# Appendix: Two-mode model of the velocity-mismatch limit in a travelling-wave photodetector

## A.1 Premises and conventions

A waveguide photodetector occupies $0\le z\le L$. Light enters at $z=0$, and the electrodes form a transmission line along the guide with the load at $z=L$. Modulated quantities vary as $e^{i\omega t}$, with $\omega=2\pi f$. The complex amplitudes of optical power, line voltage and line current are $P$, $V$ and $I$, with $I$ counted positive toward $+z$. The results hold under four premises.

1. One optical mode carries the modulation at the group velocity $v_o$, without dispersion or reflection. Its power decays by absorption at the rate $g=\Gamma\alpha$ per unit length, where $\Gamma$ is the confinement factor and $\alpha$ the power absorption coefficient. Both are independent of power and position.
2. Absorption injects the current $\rho gP$ per unit length into the line, without delay. Here $\rho=\eta q_e/E_{\rm ph}$, with $q_e$ the elementary charge, $E_{\rm ph}$ the photon energy and $\eta$ the number of charges collected per absorbed photon.
3. The line is uniform and lossless, with real impedance $Z$ and velocity $v_e$, both independent of frequency. Its capacitance per unit length, $1/(Zv_e)$, includes that of the junction.
4. Both electrical ends are terminated in $Z$.

The 3 dB frequency $f_3$ is the lowest frequency at which the electrical signal power in the load falls to half its low-frequency value, at fixed input amplitude $P_0=P(0)$.

## A.2 Reduction to two modes

Premises 1 to 3 give the optical transport equation and the telegrapher's equations with a source:

$$
\frac{dP}{dz}=-\Big(g+\frac{i\omega}{v_o}\Big)P,\qquad
\frac{dV}{dz}=-\frac{i\omega Z}{v_e}I,\qquad
\frac{dI}{dz}=-\frac{i\omega}{Zv_e}V+\rho gP. \tag{A1}
$$

The forward and backward current waves $I_\pm=\tfrac12(I\pm V/Z)$ diagonalise the line equations:

$$
\frac{dI_\pm}{dz}=\mp\frac{i\omega}{v_e}I_\pm+\frac{\rho g}{2}P. \tag{A2}
$$

The terminations impose $V(0)=-ZI(0)$ and $V(L)=ZI(L)$, that is, $I_+(0)=0$ and $I_-(L)=0$. The load current is therefore $I(L)=I_+(L)$, and the backward wave drops out of its calculation. Two modes remain, one for each of the two velocities that define a mismatch:

$$
\frac{d}{dz}\begin{pmatrix}P\\ I_+\end{pmatrix}
=\begin{pmatrix}\lambda_o&0\\ \rho g/2&\lambda_e\end{pmatrix}
\begin{pmatrix}P\\ I_+\end{pmatrix},
\qquad \lambda_o=-g-\frac{i\omega}{v_o},\quad \lambda_e=-\frac{i\omega}{v_e}. \tag{A3}
$$

## A.3 Closed-form solution

The matrix is triangular, so its eigenvalues are $\lambda_o$ and $\lambda_e$. Their difference is

$$
\lambda_e-\lambda_o=g+i\omega\delta,\qquad \delta=\frac1{v_o}-\frac1{v_e}.
$$

The solution that starts from $(P_0,0)$ is

$$
P=P_0e^{\lambda_oz},\qquad
I_+=\frac{\rho gP_0}{2}\,\frac{e^{\lambda_ez}-e^{\lambda_oz}}{\lambda_e-\lambda_o}.
$$

At the load it gives

$$
I(L)=\frac{\rho gP_0}{2}\,e^{-i\omega L/v_e}\,
\frac{1-e^{-(g+i\omega\delta)L}}{g+i\omega\delta}. \tag{A4}
$$

Integrating the backward wave from $I_-(L)=0$ gives the current delivered to the termination at the input:

$$
-I(0)=\frac{\rho gP_0}{2}\,\frac{1-e^{-(g+i\omega\sigma)L}}{g+i\omega\sigma},
\qquad \sigma=\frac1{v_o}+\frac1{v_e}. \tag{A5}
$$

At $\omega=0$ each end receives $\tfrac12\rho P_0(1-e^{-gL})$, half the total photocurrent.

Define $a=gL$ and $x=\omega\delta/g$. Dividing (A4) by its value at $\omega=0$ and removing the delay factor $e^{-i\omega L/v_e}$ leaves the normalised response

$$
H=\frac{1-e^{-a(1+ix)}}{(1-e^{-a})(1+ix)}.
$$

The identity $|1-e^{-a(1+ix)}|^2=(1-e^{-a})^2+4e^{-a}\sin^2(ax/2)$ then yields

$$
|H|^2=\frac{1}{1+x^2}\left[1+\frac{\sin^2(ax/2)}{\sinh^2(a/2)}\right]. \tag{A6}
$$

This is even in $x$, so the sign of $\delta$ does not affect the bandwidth. For $\delta=0$ the model has $|H|=1$ at every frequency.

## A.4 The 3 dB frequency

For $\delta\ne0$, setting $|H|^2=\tfrac12$ gives

$$
f_3=x_3f_\infty,\qquad f_\infty=\frac{g}{2\pi|\delta|},\qquad
x_3^2=1+\frac{2\sin^2(ax_3/2)}{\sinh^2(a/2)}, \tag{A7}
$$

where $x_3$ is the lowest positive root. Because $0\le\sin^2\le1$, a root exists and every positive root obeys

$$
1\le x_3\le x_{\max}=\sqrt{1+\frac{2}{\sinh^2(a/2)}}. \tag{A8}
$$

The difference between the two sides of the root equation has the derivative $2x-a\sin(ax)/\sinh^2(a/2)$. If $a<2\sinh^2(a/2)$, this is positive for $x\ge1$, and the positive root is unique.

**Long guide.** As $a\to\infty$, the upper bound in (A8) tends to 1 and $f_3\to f_\infty$. At any length, $f_\infty$ is a lower bound on $f_3$. A sufficient condition for $f_3$ to exceed it by no more than a fraction $\epsilon$ is

$$
gL\ge2\,\operatorname{arsinh}\sqrt{\frac{2}{(1+\epsilon)^2-1}}. \tag{A9}
$$

**Short guide.** As $a\to0$ at fixed $y=\omega\delta L/2$, (A6) tends to $\sin^2y/y^2$. This equals one half at $y_0=$ 1.392, so the 3 dB frequency approaches

$$
f_{\rm short}=\frac{y_0}{\pi|\delta|L}. \tag{A10}
$$

## A.5 Numbers for a defect-implanted silicon guide

Take $g=$ 10 cm⁻¹ and $L=$ 3 mm, so that $a=$ 3.0. At a wavelength of 1550 nm the photon energy is 0.800 eV. This lies below the silicon band gap of 1.12 eV at 300 K (compiled value, listed by Wing 2021), and the model assigns the absorption to the implanted defects.

The assumed parameters are an optical group index $c/v_o=$ 4, an electrical index $c/v_e=$ 2.5 and a collection yield $\eta=$ 0.5, with $c$ the vacuum speed of light. The results that follow belong to this model.

The mismatch is $\delta=$ 5.00 ps/mm, which gives $f_\infty=$ 31.8 GHz. The guide absorbs 95.0 % of the light, and the low-frequency responsivity at the load is 0.297 A/W. The uniqueness condition is met, and (A7) gives $x_3=$ 1.192. Hence $f_3=$ 37.9 GHz, which is 19.2 % above $f_\infty$. At $f_\infty$ itself the response has fallen by 2.15 dB.

The size of this correction follows from (A6). The transmitted fraction $e^{-a}$ is 0.0498, but the oscillating term carries the weight $1/\sinh^2(a/2)=4e^{-a}/(1-e^{-a})^2$, which is 0.221.

The table varies the length at fixed $g$ and $\delta$.

| $L$ (mm) | Absorbed fraction | $x_3$ | $x_{\max}$ | $f_3$ (GHz) | $f_{\rm short}$ (GHz) |
|---|---|---|---|---|---|
| 0.5 | 0.393 | 5.609 | 5.687 | 178.4 | 177.1 |
| 1 | 0.632 | 2.869 | 2.892 | 91.2 | 88.5 |
| 3 | 0.950 | 1.192 | 1.200 | 37.9 | 29.5 |
| 5 | 0.993 | 1.009 | 1.027 | 32.1 | 17.7 |
| 10 | 1.000 | 1.000 | 1.000 | 31.8 | 8.9 |

Both limiting formulas underestimate $f_3$ at $L=$ 3 mm. By (A9), agreement with $f_\infty$ to within 1 % is guaranteed for $gL\ge$ 5.99, or $L\ge$ 5.99 mm.

Solving (A7) at each length, with $g=$ 10 cm⁻¹ and $\delta=$ 5.00 ps/mm held fixed, traces the passage between the two limits: $f_3$ follows $f_{\rm short}\propto1/L$ in short guides and levels off at $f_\infty=$ 31.8 GHz in long ones, staying close to the upper bound from (A8) throughout. The two limits cross at $L=2y_0/g=$ 2.78 mm, so the 3 mm guide lies in the transition, where neither is accurate.

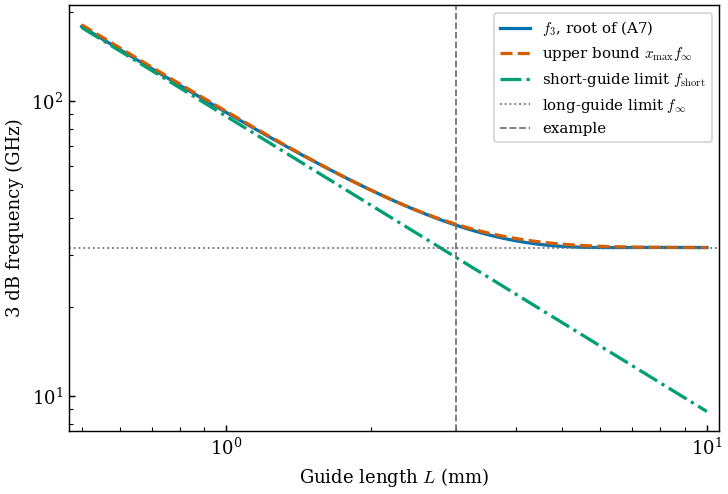

For the 3 mm guide, a bandwidth of at least 100 GHz requires the two indices to differ by no more than 0.569. The backward wave (A5) has the same $x_3$, with $\sigma$ in place of $|\delta|$, so its 3 dB frequency is 8.75 GHz.

## A.6 Comparison with the general statement

Let the absorption now vary along the guide, with the other premises unchanged. The fraction of the input power absorbed per unit length is $w(z)=g(z)\exp[-\int_0^zg(z')\,dz']$. Integrating (A2) gives

$$
I(L)=\frac{\rho P_0}{2}\,e^{-i\omega L/v_e}\int_0^Lw(z)\,e^{-i\omega\delta z}\,dz. \tag{A11}
$$

The forward response is thus the Fourier transform of the absorption profile at the spatial frequency $\omega\delta$. The phase records the arrival time of the signal generated at $z$, which is $z/v_o+(L-z)/v_e=L/v_e+\delta z$. For a fixed profile, any 3 dB frequency consequently scales as $1/|\delta|$.

Uniform absorption has $w=ge^{-gz}$, and (A11) then reproduces the two-mode result (A4) at every length and frequency. In the time domain, an optical impulse of energy $U$ produces the load current

$$
I(L,t)=\frac{\rho Ug}{2|\delta|}\,e^{-gt'/\delta}
\quad\text{for }0\le t'/\delta\le L,\qquad t'=t-\frac{L}{v_e},
$$

and zero outside this window. The pulse is an exponential with time constant $|\delta|/g$, truncated to the duration $|\delta|L$. In the example these times are 5.00 ps and 15.0 ps, and their ratio is $gL$. For $gL\gg1$ the truncation removes a vanishing fraction $e^{-gL}$ of the exponential, (A6) tends to the Lorentzian $1/(1+x^2)$, and the 3 dB frequency becomes independent of length:

$$
f_3\to\frac{\Gamma\alpha}{2\pi\,|1/v_o-1/v_e|}.
$$